# Load line, output power and efficiency of a class A stage with a knee voltage

A class A power stage has a finite range of drain current and a finite range of drain voltage. The load resistance decides whether the signal can use both ranges fully, given suitable bias and drive. With supply voltage $V_{dd}$, knee voltage $V_k$ and maximum channel current $I_{max}$, the results derived below are

$$R_{opt}=\frac{2(V_{dd}-V_k)}{I_{max}},\qquad P_{opt}=\frac{I_{max}(V_{dd}-V_k)}{4},\qquad \eta_{opt}=\frac12\left(1-\frac{V_k}{V_{dd}}\right).$$

## 1. Premises and conventions

**Transistor.** The channel is a current source controlled by the gate, as long as the drain-source voltage $v$ and the channel current $i$ satisfy

$$v\ge V_k,\qquad 0\le i\le I_{max},\qquad 0\le V_k<V_{dd}.$$

The knee voltage $V_k$ is one constant for the whole current range. The transistor tolerates drain voltages up to $2V_{dd}-V_k$. The source terminal is grounded.

**Output circuit.** An ideal choke connects the drain to the supply: it has no dc resistance and carries a constant current. An ideal blocking capacitor connects the drain to the load resistance $R$. The transistor has a constant output capacitance $C$ from drain to ground. An ideal inductor $L$ lies in parallel with $R$, on the load side of the blocking capacitor, and is chosen so that

$$\omega L=\frac{1}{\omega C},$$

where $\omega$ is the angular signal frequency.

**Signal.** The stage is in periodic steady state, and the channel current is a sinusoid on a dc value:

$$i(\theta)=I_Q+I_1\cos\theta,\qquad \theta=\omega t,\qquad I_1\ge 0,\quad I_Q>0.$$

**Conventions.** $I_1$ and $V_1$ are peak amplitudes, not rms values. The efficiency $\eta$ is the drain efficiency, which is the signal power in $R$ divided by the dc power from the drain supply. The gate drive power is not counted.

## 2. From the circuit to the load line

In periodic steady state the average voltage across the choke is zero, so the average drain voltage is $V_{dd}$. The blocking capacitor holds this dc value, and the drain voltage is

$$v=V_{dd}+v_L,$$

where $v_L$ is the voltage across the load, with zero average.

The constant choke current $I_{dc}$ divides at the drain into the channel current and the currents through $C$, $L$ and $R$. The last three have zero average, because the capacitors pass no dc current. Averaging over a period therefore gives $I_{dc}=I_Q$.

Now try a load voltage $v_L=-V_1\cos\theta$. The current into the output capacitance is

$$C\frac{dv}{dt}=\omega C\,V_1\sin\theta,$$

and the inductor current is

$$\frac1L\int v_L\,dt=-\frac{V_1}{\omega L}\sin\theta .$$

By the tuning condition these two currents cancel. The alternating part of the current balance is then

$$0=I_1\cos\theta+\frac{v_L}{R},$$

which the trial voltage satisfies when $V_1=RI_1$. Hence

$$v(\theta)=V_{dd}-RI_1\cos\theta .$$

The drain voltage is lowest when the channel current is highest. Eliminating $\cos\theta$ between $i(\theta)$ and $v(\theta)$ gives the load line

$$i=I_Q-\frac{v-V_{dd}}{R}.$$

This is a straight line of slope $-1/R$ through the bias point $(V_{dd},I_Q)$. The current $i$ in it is the channel current. The current at the drain terminal also contains the current of $C$.

## 3. Powers as averages over a period

The average of $\cos\theta$ over a period is zero, and the average of $\cos^2\theta$ is $1/2$. The power in the load is

$$P_{out}=\frac{1}{2\pi}\int_0^{2\pi}\frac{v_L^2}{R}\,d\theta=\frac{RI_1^2}{2}=\frac{V_1I_1}{2}.$$

The supply delivers the constant current $I_Q$ at the constant voltage $V_{dd}$:

$$P_{dc}=V_{dd}I_Q .$$

The heat generated in the channel is

$$P_D=\frac{1}{2\pi}\int_0^{2\pi}v\,i\,d\theta=V_{dd}I_Q-\frac{V_1I_1}{2}=P_{dc}-P_{out}.$$

The supply power thus equals the load power plus the channel heat.

## 4. Limits on the two amplitudes

The extremes of the waveforms lie at $\theta=0$ and $\theta=\pi$.

| Phase | Channel current | Drain voltage |
|---|---|---|
| $\theta=0$ | $I_Q+I_1$ | $V_{dd}-V_1$ |
| $\theta=\pi$ | $I_Q-I_1$ | $V_{dd}+V_1$ |

The permitted ranges of current and voltage require

$$I_1\le I_Q,\qquad I_1\le I_{max}-I_Q,\qquad V_1\le V_{dd}-V_k .$$

Adding the first two inequalities removes the bias current:

$$2I_1\le I_{max}\quad\Longrightarrow\quad I_1\le\frac{I_{max}}{2}.$$

The third inequality also gives $V_{dd}+V_1\le 2V_{dd}-V_k$, so the highest drain voltage stays within the premise on the transistor.

## 5. Maximum power and the load that gives it

Both amplitudes are nonnegative, so their upper bounds can be multiplied:

$$P_{out}=\frac{V_1I_1}{2}\le\frac12\,(V_{dd}-V_k)\,\frac{I_{max}}{2}=\frac{I_{max}(V_{dd}-V_k)}{4}.$$

Both bounds are positive. Equality therefore requires each amplitude to reach its own bound:

$$V_1=V_{dd}-V_k,\qquad I_1=\frac{I_{max}}{2}.$$

With this current amplitude, the current limits become $I_Q\ge I_{max}/2$ and $I_Q\le I_{max}/2$. The bias current is thereby fixed at

$$I_Q=\frac{I_{max}}{2}.$$

The load must relate the two amplitudes through $V_1=RI_1$, which gives

$$R_{opt}=\frac{V_1}{I_1}=\frac{2(V_{dd}-V_k)}{I_{max}}.$$

These values satisfy all the limits, so the bound is attained and is the maximum:

$$P_{opt}=\frac{I_{max}(V_{dd}-V_k)}{4}.$$

The load line now runs from $(V_k,I_{max})$ to $(2V_{dd}-V_k,0)$. Its voltage span is $2(V_{dd}-V_k)$ and its current span is $I_{max}$. The quotient of the spans is again $R_{opt}$.

## 6. Efficiency

For any permitted bias and drive,

$$\eta=\frac{P_{out}}{P_{dc}}=\frac12\,\frac{V_1}{V_{dd}}\,\frac{I_1}{I_Q}.$$

The limits of Section 4 give $V_1/V_{dd}\le 1-V_k/V_{dd}$ and $I_1/I_Q\le 1$. Therefore

$$\eta\le\frac12\left(1-\frac{V_k}{V_{dd}}\right).$$

The maximum-power point has $V_1=V_{dd}-V_k$ and $I_1=I_Q$, so it attains this bound. The same load and bias give the highest output power and the highest efficiency:

$$\eta_{opt}=\frac12\left(1-\frac{V_k}{V_{dd}}\right).$$

At this point the supply power is $V_{dd}I_{max}/2$, and the channel heat is

$$P_D=\frac{V_{dd}I_{max}}{2}-\frac{I_{max}(V_{dd}-V_k)}{4}=\frac{I_{max}(V_{dd}+V_k)}{4}.$$

For fixed $V_{dd}$ and $I_{max}$, a rise in the knee voltage moves power from the load to the channel, while the supply power stays the same.

## 7. A load different from the optimum

Keep $I_Q=I_{max}/2$ and write $r=R/R_{opt}$. The current amplitude is limited by the current range and by the knee:

$$I_1\le\frac{I_{max}}{2},\qquad I_1\le\frac{V_{dd}-V_k}{R}=\frac{1}{r}\,\frac{I_{max}}{2}.$$

The largest permitted amplitude is the smaller of these bounds. Inserting it into $P_{out}=RI_1^2/2$ gives

$$\frac{P_{out}}{P_{opt}}=r\left[\min\left(1,\frac1r\right)\right]^2=\min\left(r,\frac1r\right).$$

For $r<1$ the current range is used fully, but the voltage swing is too small. For $r>1$ the voltage range is used fully, but the current swing is too small. Since $P_{dc}$ is fixed by the bias, the efficiency falls by the same factor as the power.

For $r>1$ the bias current can be lowered to $I_Q=I_1$. The current then just reaches zero, and its peak $2I_1$ lies below $I_{max}$. Both ratios in the efficiency formula are at their bounds, so the efficiency returns to $\eta_{opt}$. The output power remains $P_{opt}/r$.

An important case is a load chosen without regard to the knee, $R=2V_{dd}/I_{max}$. It has

$$r=\frac{V_{dd}}{V_{dd}-V_k},\qquad \frac{P_{out}}{P_{opt}}=1-\frac{V_k}{V_{dd}}.$$

The knee then enters twice: once in $P_{opt}$ and once through the wrong load.

## 8. Reduced drive

Let the load and bias have their optimum values, and let the drive produce $I_1=x\,I_{max}/2$ with $0\le x\le1$. The voltage amplitude is $x(V_{dd}-V_k)$. Hence

$$P_{out}=x^2P_{opt},\qquad \eta=x^2\eta_{opt},\qquad P_D=\frac{V_{dd}I_{max}}{2}-x^2P_{opt}.$$

The channel heat is largest at $x=0$, where the whole supply power is dissipated in the transistor. The thermal design of this stage must therefore cover the undriven state.

## 9. Choice of transistor width

Let the maximum current be proportional to the gate width $w$, so that $I_{max}=Jw$, and let $J$ and $V_k$ be independent of $w$. Then

$$R_{opt}=\frac{2(V_{dd}-V_k)}{Jw},\qquad P_{opt}=\frac{Jw(V_{dd}-V_k)}{4}.$$

A wider transistor gives more power and needs a lower load resistance. The product of the two results does not contain the width:

$$P_{opt}R_{opt}=\frac{(V_{dd}-V_k)^2}{2}.$$

At a given supply and knee voltage, a target for $P_{opt}$ therefore fixes $R_{opt}$. If the external load $R_0$ differs from it, a lossless matching network must transform $R_0$ into $R_{opt}$ at the signal frequency. All the power delivered to $R_{opt}$ then reaches $R_0$.

## 10. Numerical illustration: a 60 GHz stage in 1.2 V bulk CMOS

Consider a model stage with a supply of 1.2 V, a signal frequency of 60 GHz, a total gate width of 200 µm and an external load of 50 Ω. The model uses these assumed parameters:

- knee voltage: 0.3 V
- maximum current per gate width: 0.5 mA/µm
- output capacitance per gate width: 1 fF/µm
- permitted peak drain voltage: 2.4 V

**Current and voltage ranges.** The maximum current is $I_{max}=Jw=$ 100 mA, so the bias current is 50 mA. The voltage amplitude is $V_{dd}-V_k=$ 0.900 V. The drain voltage peaks at $2V_{dd}-V_k=$ 2.10 V, which is below the assumed limit.

**Load.** The optimum resistance is

$R_{opt}=2(V_{dd}-V_k)/I_{max}=$ 18 Ω.

The output capacitance is 200 fF. The tuning inductance is $L=1/(\omega^2C)=$ 0.0352 nH.

**Power and efficiency.** At full drive,

- $P_{opt}=I_{max}(V_{dd}-V_k)/4=$ 22.5 mW, or 13.5 dBm (decibels relative to 1 mW)
- $P_{dc}=V_{dd}I_{max}/2=$ 60 mW
- $\eta_{opt}=(1-V_k/V_{dd})/2=$ 37.5 %
- $P_D=I_{max}(V_{dd}+V_k)/4=$ 37.5 mW

Without drive, the channel heat rises to the full 60 mW.

**Effect of ignoring the knee in the load.** The table compares the optimum load with $R=2V_{dd}/I_{max}$. Each row uses the largest drive that respects the current and voltage limits.

| Load (Ω) | Bias current (mA) | Current amplitude (mA) | Output power (mW) | Efficiency (%) |
|---|---|---|---|---|
| 18 | 50 | 50 | 22.5 | 37.5 |
| 24 | 50 | 37.5 | 16.9 | 28.1 |
| 24 | 37.5 | 37.5 | 16.9 | 37.5 |

The higher load costs 1.25 dB of output power. Lowering the bias restores the efficiency but not the power.

Compared with a stage without a knee, the stage with $V_k=$ 0.3 V has a lower power maximum, and it lies at a smaller load resistance. The figure shows the largest permitted output power against $R$ for both cases, with $V_{dd}=$ 1.2 V, $I_{max}=$ 100 mA and $I_Q=$ 50 mA held fixed. At $R=2V_{dd}/I_{max}$ the curve without a knee peaks, while the curve with the knee is already past its maximum.

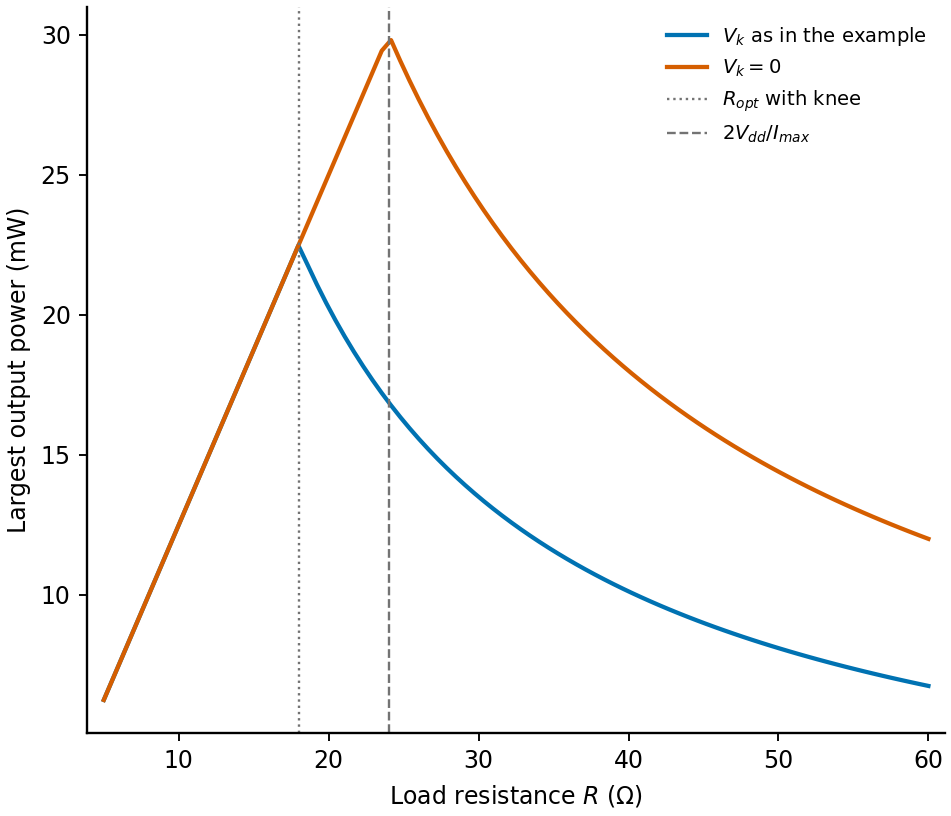

**Need for a matching network.** If the external 50 Ω were itself the optimum load, the gate width would have to be 72 µm, and the power would be 8.10 mW. The wider transistor of this example delivers 2.78 times that power, provided that a lossless network transforms 50 Ω into 18 Ω.